# Choosing a gas setting for a three-quarter layer

A process needs a surface with exactly three of every four sites occupied. The surface exchanges particles with a gas at 300 K, and its pressure may drift up or down by a factor of ten. For an ideal gas whose particles adsorb whole, that shifts the chemical potential $\Delta\mu$ by $kT\ln 10 \approx 0.06$ eV either way. Higher pressure means higher $\Delta\mu$.

The figure shows a model lattice with chosen interaction energies. Each line belongs to one perfectly ordered layer, with a fraction $\theta$ of its sites filled; vibrations and disorder are left out. The height $a\gamma$ is the energy per site of forming the layer from the gas, compared with the clean surface. In equilibrium, the lowest line wins.

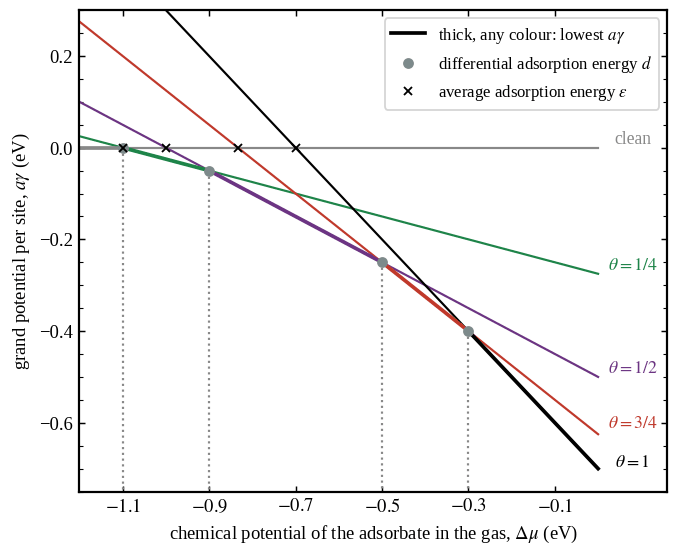

**Which set-point keeps the three-quarter layer stable throughout the drift?**

- **A.** $\Delta\mu = -0.83$ eV, where the red line crosses zero
- **B.** $\Delta\mu = -0.46$ eV
- **C.** $\Delta\mu = -0.40$ eV
- **D.** $\Delta\mu = -0.10$ eV, where the red line is far below zero

## Answer: C

The drift covers $-0.46$ to $-0.34$ eV, and the thick line is red all the way. There is room to spare: measure the distance from $-0.40$ eV to either end of the thick red segment and compare it with 0.06 eV.

**Why A fails.** At the red cross, the three-quarter layer only draws level with the clean surface. The purple line is already lower, so the surface stays half covered.

The crosses also show why the last particles need a higher setting. They mark the average adsorption energy per particle. On four sites, the half layer holds two particles, binding with $2 \times 1.00 = 2.00$ eV in total. The three-quarter layer holds three, with $3 \times 0.83 \approx 2.5$ eV. Going from two to three therefore gains only about 0.5 eV, although the average is 0.83 eV. The third particle pays for the crowding it causes, and the gas must make up the difference. That is why red takes over from purple at the grey dot near $-0.5$ eV, far to the right of the red cross.

**Why B fails.** The set-point itself lies on the thick red segment, but a tenfold pressure drop moves it to $-0.52$ eV. This is beyond the dot where red meets purple, and the half layer becomes stable.

**Why D fails.** The red line is indeed lower here than at C, but another line has fallen faster. Each line's downward slope equals its coverage, so fuller layers profit more from every rise in $\Delta\mu$. Look directly beneath the red line at $-0.10$ eV to see which layer would form instead.